\section{By-product threshold between halide ALD and back-etching}
\label{app:threshold}

A metal halide MX$_n$ and water deposit an oxide and release the hydrogen halide HX. The same reaction run backwards removes the oxide. This appendix derives the HX pressure that separates the two directions, first for a gas that holds all species at once and then for separated pulses.

\subsection{Premises and conventions}

The reaction, written for one metal atom, is
\begin{equation}
\mathrm{MX}_n(\mathrm g)+\frac n2\,\mathrm{H_2O}(\mathrm g)\;\rightleftharpoons\;\mathrm{MO}_{n/2}(\mathrm s)+n\,\mathrm{HX}(\mathrm g).
\label{eq:reaction}
\end{equation}
The subscripts M, W, X and s denote MX$_n$, water, HX and the solid oxide. The derivation rests on five premises.
\begin{enumerate}
\item Reaction \eqref{eq:reaction} is the sole net reaction. Other solids, other volatile products and changes of oxidation state are excluded.
\item Gas and solid share one temperature $T$ and one total pressure $P$, and a heat bath at $T$ surrounds them.
\item The gas is an ideal mixture. An inert carrier gas may be present.
\item The oxide is a pure solid in its reference state, with unit activity. Its chemical potential is taken as independent of $P$, and surface and strain energies are left out.
\item Each phase is in internal equilibrium, so that the reaction is the sole irreversible process.
\end{enumerate}
Partial pressures enter relative to the standard pressure $p^\circ=100$ kPa,
\begin{equation}
a_i=\frac{p_i}{p^\circ},\qquad i=\mathrm{M,W,X}.
\label{eq:activity}
\end{equation}
The extent $\xi$, in moles, increases when oxide forms. The changes in the amounts are therefore
\begin{equation}
dn_{\mathrm M}=-d\xi,\quad dn_{\mathrm W}=-\frac n2\,d\xi,\quad dn_{\mathrm s}=d\xi,\quad dn_{\mathrm X}=n\,d\xi .
\label{eq:extent}
\end{equation}

\subsection{The permitted direction}

For gas and oxide together, the fundamental equation reads
\begin{equation}
dU=T\,dS-P\,dV+\sum_i\mu_i\,dn_i .
\label{eq:fundamental}
\end{equation}
The work done on the system is $-P\,dV$, so the heat taken from the bath is $\delta q=dU+P\,dV$. The entropy of the bath changes by $-\delta q/T$. Adding the two entropy changes and inserting \eqref{eq:fundamental} gives
\begin{equation}
dS_{\mathrm{tot}}=dS-\frac{dU+P\,dV}{T}=-\frac1T\sum_i\mu_i\,dn_i .
\label{eq:entropy}
\end{equation}
Neither $P$ nor $V$ had to be held constant, so the result covers both a chamber at constant pressure and a closed volume. With \eqref{eq:extent} it becomes
\begin{equation}
dS_{\mathrm{tot}}=-\frac{\Delta_rG}{T}\,d\xi,\qquad
\Delta_rG=\mu_{\mathrm s}+n\mu_{\mathrm X}-\mu_{\mathrm M}-\frac n2\,\mu_{\mathrm W}.
\label{eq:direction}
\end{equation}
The second law demands $dS_{\mathrm{tot}}>0$ for an irreversible step. Net deposition, $d\xi>0$, thus requires $\Delta_rG<0$. Net removal, $d\xi<0$, requires $\Delta_rG>0$. At $\Delta_rG=0$ the system is in equilibrium with respect to the reaction.

\subsection{The pressure bound}

In an ideal gas mixture each component has the chemical potential
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln a_i ,
\label{eq:mu}
\end{equation}
while $\mu_{\mathrm s}=\mu_{\mathrm s}^\circ(T)$ by the fourth premise. Substitution into \eqref{eq:direction} separates a standard part from a pressure part:
\begin{equation}
\Delta_rG=\Delta_rG^\circ+RT\ln Q,\qquad Q=\frac{a_{\mathrm X}^{\,n}}{a_{\mathrm M}\,a_{\mathrm W}^{\,n/2}},
\label{eq:Q}
\end{equation}
where
\begin{equation}
\Delta_rG^\circ=\mu_{\mathrm s}^\circ+n\mu_{\mathrm X}^\circ-\mu_{\mathrm M}^\circ-\frac n2\,\mu_{\mathrm W}^\circ .
\label{eq:G0}
\end{equation}
The equilibrium constant is defined by $K=\exp(-\Delta_rG^\circ/RT)$ and is dimensionless. Hence
\begin{equation}
\Delta_rG=RT\ln\frac QK .
\label{eq:QK}
\end{equation}
The logarithm is negative when $Q<K$. Since $a_{\mathrm M}$ and $a_{\mathrm W}$ are positive, multiplication by $a_{\mathrm M}a_{\mathrm W}^{n/2}$ keeps the sense of the inequality, and net deposition requires
\begin{equation}
\boxed{\,a_{\mathrm X}^{\,n}<K\,a_{\mathrm M}\,a_{\mathrm W}^{\,n/2}\,}
\label{eq:bound}
\end{equation}
The positive $n$th root is an increasing function, so the same condition is $a_{\mathrm X}<a_{\mathrm X}^*$ with the threshold
\begin{equation}
a_{\mathrm X}^*=K^{1/n}\,a_{\mathrm M}^{1/n}\,a_{\mathrm W}^{1/2}.
\label{eq:threshold}
\end{equation}
For $a_{\mathrm X}>a_{\mathrm X}^*$ the sign of $\Delta_rG$ is reversed, and HX can etch any oxide that is present. The word ``can'' marks what has been derived: the inequality fixes the permitted direction and contains no rate.

Solved for water, the condition for deposition reads
\begin{equation}
a_{\mathrm W}>a_{\mathrm W}^*=\left(\frac{a_{\mathrm X}^{\,n}}{K\,a_{\mathrm M}}\right)^{2/n}.
\label{eq:waterfloor}
\end{equation}
The threshold \eqref{eq:threshold} tends to zero when either reactant vanishes from the gas. A gas that contains HX but lacks water or MX$_n$ is therefore on the etching side until the etching products have built up.

\subsection{Dependence on formula unit, film energy, pressure and temperature}

\paragraph{Formula unit.} Multiplying reaction \eqref{eq:reaction} by $\lambda>0$ multiplies $\Delta_rG^\circ$ by $\lambda$. This replaces $K$ by $K^\lambda$ and $Q$ by $Q^\lambda$. The inequalities $Q<K$ and $Q^\lambda<K^\lambda$ are equivalent, so the threshold is unchanged. For odd $n$ one may take $\lambda=2$ and write the oxide as M$_2$O$_n$, provided that $K$ belongs to the reaction as written.

\paragraph{Film energy.} Let the film have a molar Gibbs energy $\delta$ above that of the reference oxide. Then $\mu_{\mathrm s}=\mu_{\mathrm s}^\circ+\delta$, and \eqref{eq:QK} becomes $\Delta_rG=RT\ln(Q/K)+\delta$. Deposition requires $Q<K\exp(-\delta/RT)$, and the HX threshold is multiplied by $\exp(-\delta/nRT)$. A film with $\delta>0$ tolerates less HX than the reference oxide.

\paragraph{Total pressure.} Let $y_i$ be the mole fractions in the gas, so that $a_i=y_iP/p^\circ$. Inserting this into \eqref{eq:threshold} and dividing by $P/p^\circ$ yields the threshold fraction
\begin{equation}
y_{\mathrm X}^*=\left(K\,y_{\mathrm M}\,y_{\mathrm W}^{\,n/2}\right)^{1/n}\left(\frac{P}{p^\circ}\right)^{1/n-1/2}.
\label{eq:fraction}
\end{equation}
For $n>2$ the last exponent is negative. At fixed reactant fractions, a lower total pressure then raises the tolerated fraction of HX. This agrees with the mole count in \eqref{eq:reaction}, where deposition changes the amount of gas by $n/2-1$ moles per mole of oxide.

\paragraph{Temperature.} The van 't Hoff equation $d\ln K/dT=\Delta_rH^\circ/RT^2$ and the logarithm of \eqref{eq:threshold} give, at fixed reactant pressures,
\begin{equation}
\left(\frac{\partial\ln a_{\mathrm X}^*}{\partial T}\right)_{a_{\mathrm M},a_{\mathrm W}}=\frac{\Delta_rH^\circ}{nRT^2}.
\label{eq:vanthoff}
\end{equation}
The threshold falls on heating if deposition is exothermic, and it rises if deposition is endothermic.

\subsection{Separated pulses}

Condition \eqref{eq:bound} refers to pressures at one place and one time. In an ALD cycle the halide and the water arrive in different pulses, labelled A and B. A bound for the whole cycle follows from the entropy balance under these further premises:
\begin{enumerate}
\item $T$ and $P$ stay constant through the cycle, and the partial pressures of the exchanged species stay constant within each pulse.
\item Per unit area, the film takes up $\Gamma$ moles of MX$_n$ in pulse A and releases $m\Gamma$ moles of HX, with $0\le m\le n$.
\item In pulse B it takes up $n\Gamma/2$ moles of water and releases $(n-m)\Gamma$ moles of HX.
\item The purges exchange no net matter with the film, and the surface ends the cycle in its initial state.
\end{enumerate}
The uptake minus the release is $\Gamma$ moles of MO$_{n/2}$, as required. Here the Gibbs energy $G_{\mathrm f}$ of the film includes its surface layer. At constant $T$ and $P$, the total entropy production of a stage is $-1/T$ times the change in the Gibbs energy of film and gas. For the two pulses this gives
\begin{align}
T\Delta S_{\mathrm A}&=-\Delta G_{\mathrm f}^{\mathrm A}-m\Gamma\mu_{\mathrm X}^{\mathrm A}+\Gamma\mu_{\mathrm M}^{\mathrm A},
\label{eq:pulseA}\\
T\Delta S_{\mathrm B}&=-\Delta G_{\mathrm f}^{\mathrm B}-(n-m)\Gamma\mu_{\mathrm X}^{\mathrm B}+\frac n2\,\Gamma\mu_{\mathrm W}^{\mathrm B}.
\label{eq:pulseB}
\end{align}
Each purge contributes $-\Delta G_{\mathrm f}$ of that purge. Since $G_{\mathrm f}$ is a state function and the surface is restored, its changes over all stages add up to $\Gamma\mu_{\mathrm s}^\circ$. The unknown energies of the surface intermediates cancel. With \eqref{eq:mu}, the total is
\begin{equation}
T\Delta S_{\mathrm{cycle}}=\Gamma RT\ln\frac{K\,a_{\mathrm M}^{\mathrm A}\,(a_{\mathrm W}^{\mathrm B})^{n/2}}{(a_{\mathrm X}^{\mathrm A})^m(a_{\mathrm X}^{\mathrm B})^{n-m}} .
\label{eq:cycle}
\end{equation}
An irreversible cycle with net growth, $\Gamma>0$, therefore requires
\begin{equation}
(a_{\mathrm X}^{\mathrm A})^m(a_{\mathrm X}^{\mathrm B})^{n-m}<K\,a_{\mathrm M}^{\mathrm A}\,(a_{\mathrm W}^{\mathrm B})^{n/2}.
\label{eq:cyclebound}
\end{equation}
This has the form of \eqref{eq:bound}, with a weighted geometric mean of the two HX pressures. If HX has the same pressure in both pulses, $m$ drops out and \eqref{eq:threshold} gives the threshold, with $a_{\mathrm M}$ taken from pulse A and $a_{\mathrm W}$ from pulse B. The condition is necessary for growth over the cycle. It does not exclude etching by \eqref{eq:reaction} during a part of the cycle in which the local gas violates \eqref{eq:bound}.

\subsection{How far back-etching proceeds}

Consider a closed gas volume over excess oxide. It initially contains HX at relative pressure $a_0$, and neither MX$_n$ nor water. The volume of the consumed solid is left out. If etching has produced MX$_n$ at relative pressure $z$, the stoichiometry at constant $T$ and gas volume gives
\begin{equation}
a_{\mathrm M}=z,\qquad a_{\mathrm W}=\frac{nz}{2},\qquad a_{\mathrm X}=a_0-nz .
\label{eq:closed}
\end{equation}
Etching stops at $Q=K$, hence at
\begin{equation}
(a_0-nz)^n=K\,z\left(\frac{nz}{2}\right)^{n/2}.
\label{eq:stop}
\end{equation}
On $0\le z\le a_0/n$ the left side decreases from $a_0^n$ to zero, while the right side increases from zero. There is exactly one solution. Below it $Q>K$, so etching proceeds towards it. At the solution the left side is smaller than $a_0^n$, which gives the upper bound
\begin{equation}
z<z_{\max}=\left[\frac{a_0^{\,n}}{K}\left(\frac2n\right)^{n/2}\right]^{2/(n+2)}.
\label{eq:zmax}
\end{equation}
A large $K$ thus limits the oxide that a given charge of HX can remove.

\subsection{Illustration: HfO$_2$ from HfCl$_4$ and water}

For $n=4$ the reaction is
\begin{equation}
\mathrm{HfCl_4(g)+2\,H_2O(g)\rightleftharpoons HfO_2(s)+4\,HCl(g)},
\label{eq:hafnia}
\end{equation}
and deposition requires $a_{\mathrm{HCl}}^4<K\,a_{\mathrm{HfCl_4}}a_{\mathrm{H_2O}}^2$. The thermochemistry is that of a model with an assumed reaction enthalpy $\Delta_rH^\circ=-120$ kJ/mol and an assumed reaction entropy $\Delta_rS^\circ=70$ J/(mol K), both at the process temperature of 573 K. The results below belong to this model. From $\Delta_rG^\circ=\Delta_rH^\circ-T\Delta_rS^\circ$ one obtains
\begin{equation}
\ln K=-\frac{\Delta_rH^\circ-T\Delta_rS^\circ}{RT}=33.6.
\label{eq:lnK}
\end{equation}

Let the gas at the bottom of a model trench contain HfCl$_4$ at 0.1 Pa in the metal pulse and water at 0.1 Pa in the water pulse. HCl is present at 10 Pa in both. Equation \eqref{eq:threshold} then gives the cycle threshold
\begin{equation}
p_{\mathrm{HCl}}^*=p^\circ\left(K\,a_{\mathrm{HfCl_4}}\,a_{\mathrm{H_2O}}^2\right)^{1/4}=14.1\ \mathrm{kPa}.
\label{eq:numthreshold}
\end{equation}
The HCl pressure lies below this value, so the cycle satisfies \eqref{eq:cyclebound}. By \eqref{eq:cycle} its driving force per mole of oxide is $4RT\ln(p_{\mathrm{HCl}}^*/p_{\mathrm{HCl}})=138$ kJ/mol. By \eqref{eq:vanthoff} the threshold falls at a relative rate of 1.10 percent per kelvin at this temperature.

Within the metal pulse the simultaneous pressures decide whether \eqref{eq:hafnia} can run backwards. With HfCl$_4$ and HCl at the stated pressures, \eqref{eq:waterfloor} places the boundary at a water pressure of 50.4 nPa. In drier gas, HCl can etch the oxide.

The plot below shows the threshold HCl pressure from \eqref{eq:threshold} against the water pressure, at 573 K and an HfCl$_4$ pressure of 0.1 Pa. Net deposition is permitted below the sloping line, and etching of the oxide above it. The line meets the trench's HCl pressure of 10 Pa at the water boundary just calculated.

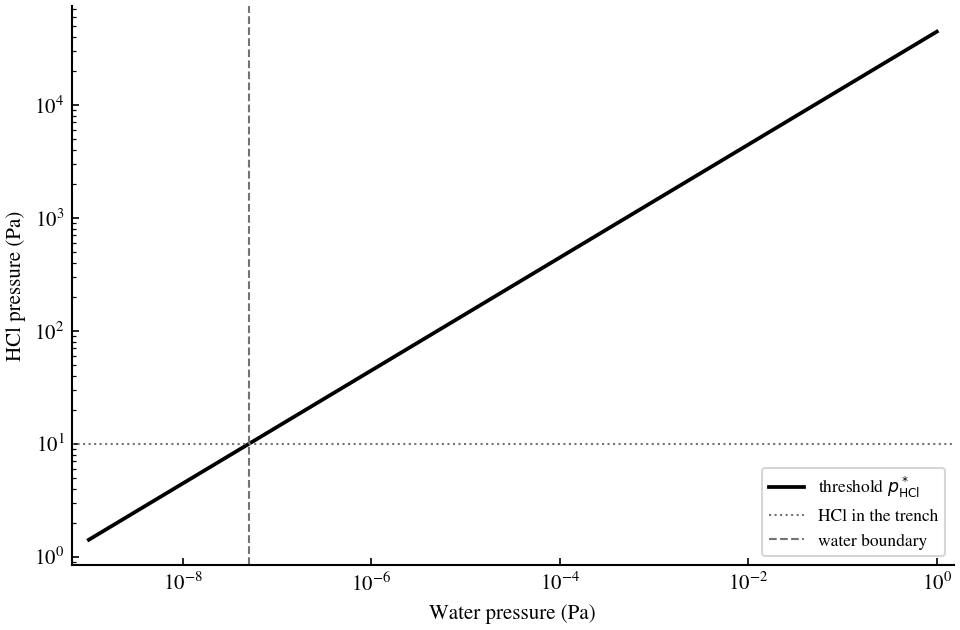

If the same HCl pressure is instead enclosed over HfO$_2$ without HfCl$_4$ or water, the solution of \eqref{eq:stop} is an HfCl$_4$ pressure of 3.99 $\mu$Pa. Etching then stops after removing 0.399 formula units of HfO$_2$ per million HCl molecules initially present. In this model, back-etching is permitted in the dry gas, but the large equilibrium constant confines its extent in a closed volume.